Question: Is the effective-index result for a shallow nitride rib at 1310 nm above or below the scalar mode index?

I am working through a model of a silicon nitride rib waveguide and want to know what the effective-index method proves about it. The cross-section is this:

– vacuum wavelength λ = 1310 nm
– nitride thickness in the rib h₁ = 400 nm
– nitride thickness beside the rib h₂ = 360 nm, extending to infinity on both sides
– rib width w = 1200 nm, with vertical sidewalls
– flat lower surface of the nitride, with oxide below and above, both taken as infinitely thick
– assumed refractive indices: nitride n_f = 2.0, oxide n_c = 1.45

I treat the field as a scalar. The method replaces each vertical cut by one number, N₁ in the rib and N₂ beside it, and then solves a lateral slab problem with these two indices.

(a) What are N₁, N₂ and the resulting mode index?
(b) On which side of the scalar neff of the full two-dimensional cross-section does this result lie, and why?
(c) Can its error be limited without a two-dimensional solver?
(d) Suppose the nitride beside the rib is etched away completely. The vertical cut there has no guided mode. What do I use for N₂, and does the answer to (b) survive?

Answer:

The effective-index result lies above the scalar neff. For your rib it is n_U = 1.77225, and a second slab calculation gives a lower bound n_L = 1.77106. The scalar neff lies between them. For the completely etched version, use the oxide index for N₂, and the upper bound survives.

Indices below are rounded to five decimals. The calculation carries the unrounded values.

1. The problem and its conventions

Let x be lateral, y vertical and z the direction of propagation. The field is ψ(x,y) exp(iβz), with neff = β/k and k = 2π/λ. The indices are real. The scalar equation, divided by k², is

(1/k²)(∂²ψ/∂x² + ∂²ψ/∂y²) + n²(x,y) ψ = neff² ψ,

where ψ and its gradient are continuous. At your wavelength

k = 2π/(1310 nm) = 0.0047963 nm⁻¹.

Multiply the equation by ψ, integrate over the plane and integrate the derivative terms by parts. With ∬ψ² dx dy = 1 this gives

neff² = ∬ [ n²ψ² − (1/k²)(∂ψ/∂x)² − (1/k²)(∂ψ/∂y)² ] dx dy.   (1)

The operator on the left of the scalar equation is self-adjoint and bounded above. The top of its spectrum is therefore the supremum of the right side of (1) over all normalised functions with a square-integrable gradient. When the top is a guided mode, that mode is the fundamental one, and it can be chosen positive everywhere.

The same principle holds for a vertical cut at fixed x. Define N(x)² as the top of the spectrum of

(1/k²) d²/dy² + n²(x,y),

with its continuum included. Then every admissible function f(y) obeys

∫ [ n²f² − (1/k²)(df/dy)² ] dy ≤ N(x)² ∫ f² dy.   (2)

This is true whether the top is a guided mode or the edge of a continuum, because (2) needs the supremum and not a function that reaches it.

2. Part (b): why the result is an upper bound

Take the positive fundamental mode ψ of the full cross-section. Section 5 shows that it exists. Split it into an amplitude and a normalised vertical shape:

ψ(x,y) = g(x) F(x,y), with ∫F² dy = 1 and g(x) = [∫ψ² dy]^(1/2) > 0.

Differentiating the normalisation of F gives ∫F (∂F/∂x) dy = 0. The cross term in the lateral derivative therefore drops out:

∫(∂ψ/∂x)² dy = (dg/dx)² + g² ∫(∂F/∂x)² dy ≥ (dg/dx)².   (3)

Now use (2) for the vertical part of (1) and (3) for the lateral part:

neff² ≤ ∫ [ N(x)² g² − (1/k²)(dg/dx)² ] dx.   (4)

Since ∫g² dx = 1, the right side of (4) is the lateral version of (1), evaluated with the function g and the profile N(x)². It cannot exceed the top of the lateral spectrum, which is n_U². Hence

neff ≤ n_U.

Two non-negative quantities were dropped: the shortfall in (2) and the shape term in (3). For equality both would have to vanish. The second requires one vertical shape at all x. The first requires that shape to be the fundamental vertical mode of the thick film and also that of the thin film. These modes differ, so for your rib the inequality is strict: neff < n_U.

3. The slab formula

Each remaining step is a symmetric slab: thickness t, inner index a, outer index b < a. Measure s from its centre. The fundamental mode is even and has no zeros:

inside: f = cos(κs), with κ² = k²(a² − N²)
outside: f = cos(κt/2) exp[−γ(|s| − t/2)], with γ² = k²(N² − b²).

Continuity of the derivative at s = t/2 gives κ tan(κt/2) = γ. Set

u = κt/2 and V = (kt/2)(a² − b²)^(1/2).

Adding the definitions of κ² and γ² gives u² + (γt/2)² = V². With γt/2 = u tan u this becomes u²(1 + tan²u) = V², or

u = V cos u, 0 < u < π/2,   (5)
N² = a² − [2u/(kt)]².   (6)

On this interval u − V cos u rises from −V to π/2, so (5) has one solution for every V > 0. The mode has N > b and thus lies above the continuum, whose top is b². It is the number that (2) calls for.

4. Part (a): the numbers

Vertical cut in the rib: t = h₁ = 400 nm, a = n_f, b = n_c.

V₁ = (0.0047963 nm⁻¹ × 400 nm / 2) × (2.0² − 1.45²)^(1/2) = 1.3214
u₁ = 0.86106
N₁ = 1.78725

Vertical cut beside the rib: t = h₂ = 360 nm, with the same two indices.

V₂ = 1.1892
u₂ = 0.81536
N₂ = 1.76297

The two films have different centres, since their lower surfaces are level. This does not affect N₁ or N₂, because shifting a vertical cut along y leaves its spectrum unchanged.

Lateral problem: t = w = 1200 nm, a = N₁, b = N₂.

V_U = (0.0047963 nm⁻¹ × 1200 nm / 2) × (N₁² − N₂²)^(1/2) = 0.84495
u_U = 0.66494
n_U = 1.77225

The lateral equation is again the scalar one, with the field and its derivative continuous at x = ±w/2. The proof in section 2 uses this condition.

5. Part (c): a lower bound from one more slab

By the supremum principle, any normalised trial function in (1) gives a value that is not above the top of the spectrum. Choose

ψ = F₁(y) G(x),

where F₁ is the normalised vertical mode of the rib region, used at all x, and G is still free. Integrating over y leaves a lateral problem with the profile

M(x)² = ∫ [ n²(x,y) F₁² − (1/k²)(dF₁/dy)² ] dy.

Within the rib, M² = N₁². Beside the rib, the upper strip of thickness d = h₁ − h₂ = 40 nm holds oxide instead of nitride. This lowers n² by n_f² − n_c² in the strip, so

M₂² = N₁² − (n_f² − n_c²) Γ,   (7)

where Γ is the fraction of F₁² in the strip.

To find Γ, integrate the mode of section 3 with κ₁ = 2u₁/h₁ and γ₁ = κ₁ tan u₁. The film contributes h₁/2 + sin u₁ cos u₁/κ₁, and the two oxide tails together contribute cos²u₁/γ₁. Their sum simplifies to h₁/2 + 1/γ₁. The strip runs from s = h₁/2 − d to s = h₁/2, so

Γ = { d/2 + [sin 2u₁ − sin(2u₁ − 2κ₁d)]/(4κ₁) } / (h₁/2 + 1/γ₁).   (8)

For your rib:

κ₁ = 0.004305 nm⁻¹
γ₁ = 0.005012 nm⁻¹
Γ = 0.05110
M₂ = 1.75992

M₂ is below N₂, as (2) requires: F₁ is a trial function for the vertical cut beside the rib, while N₂² is the supremum there.

The best G is the fundamental mode of the lateral slab with inner index N₁ and outer index M₂. Equations (5) and (6) with t = w give

V_L = 0.89609
u_L = 0.69071
n_L = 1.77106

It remains to show that the top of the two-dimensional spectrum is a guided mode. Your cross-section differs from a uniform film of thickness h₂ in a finite rectangle. By Weyl's theorem such a change leaves the essential spectrum in place, and for the uniform film its top is N₂². Here n_L = 1.77106 exceeds N₂ = 1.76297. The top of the full spectrum therefore lies above the continuum and is a discrete eigenvalue, which is the mode used in section 2.

The result is

1.77106 ≤ neff < 1.77225.

The effective-index result is too high by at most n_U − n_L = 0.0012. If you want a single number, the midpoint 1.77166 is within 6.0 × 10⁻⁴ of the scalar neff.

How does the interval between the two bounds depend on the rib width? The plot shows n_U and n_L against w, with λ = 1310 nm, h₁ = 400 nm, h₂ = 360 nm, n_f = 2.0 and n_c = 1.45 held fixed. The interval narrows as the rib widens, while for narrow ribs n_L falls below N₂ and no longer proves that a guided mode exists.

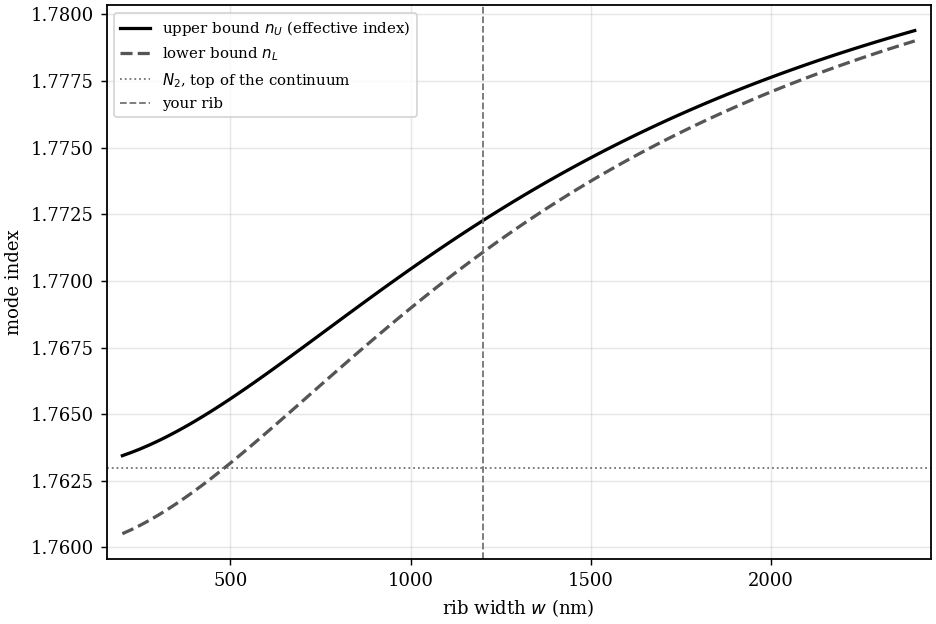

6. Part (d): no nitride beside the rib

With h₂ = 0, a vertical cut beside the core sees oxide at every height. Its operator is (1/k²) d²/dy² + n_c². A plane wave with vertical wavenumber q has the value n_c² − q²/k², so the spectrum is the continuum from −∞ to n_c². There is no guided mode, but there is a top, and the definition of N(x) gives

N₂ = n_c = 1.45.

Inequality (2) holds with this value, so the proof in section 2 applies without change. The slab formula agrees with it. As t → 0, V → 0 and u/V = cos u → 1, so (6) tends to a² − (a² − b²) = b².

The lateral slab with inner index N₁ and outer index n_c gives the upper bound

n_U = 1.74033.

For the lower bound, set d = h₁ in (8). The strip is then the entire film, and

Γ = 0.7879
M₂ = 1.30352
n_L = 1.73646.

This n_L exceeds n_c, the top of the continuum for a finite core in uniform oxide, so the guided mode exists. For the completely etched guide

1.73646 ≤ neff < 1.74033.

This case shows what the continuum does in the definition of N. If you ignore it and fill the gap with the average of the rib's own vertical mode, you insert M₂, which is less than n_c. The lateral calculation then returns n_L, a lower bound. With the top of the continuum it returns an upper bound.

7. A check of the direction in closed form

Here is a profile for which both calculations can be done by hand. Take constants p, q > 0 and r with pq > r², and let

n² = n₀² − p x² − 2r xy − q y².

In one dimension, (1/k²) d²/dy² − q y² has the top value −√q/k, reached by exp(−k√q y²/2).

Full problem: rotate the axes to remove the xy term. The two new curvatures λ₁ and λ₂ have the sum p + q and the product pq − r². Therefore

neff² = n₀² − S/k, with S = √λ₁ + √λ₂ and S² = p + q + 2(pq − r²)^(1/2).

Effective-index method: complete the square in y. The vertical cut gives

N(x)² = n₀² − √q/k − (p − r²/q) x²,

and the lateral problem then gives

n_U² = n₀² − S_U/k, with S_U = √q + (p − r²/q)^(1/2).

Squaring yields S_U² = S² − r²/q. Thus S_U ≤ S and n_U² ≥ neff², with equality for r = 0. In that case the vertical shape is the same at every x, which is the equality condition found in section 2. For r ≠ 0 the centre of the vertical mode moves with x, and the shape term dropped from (3) raises n_U² above neff².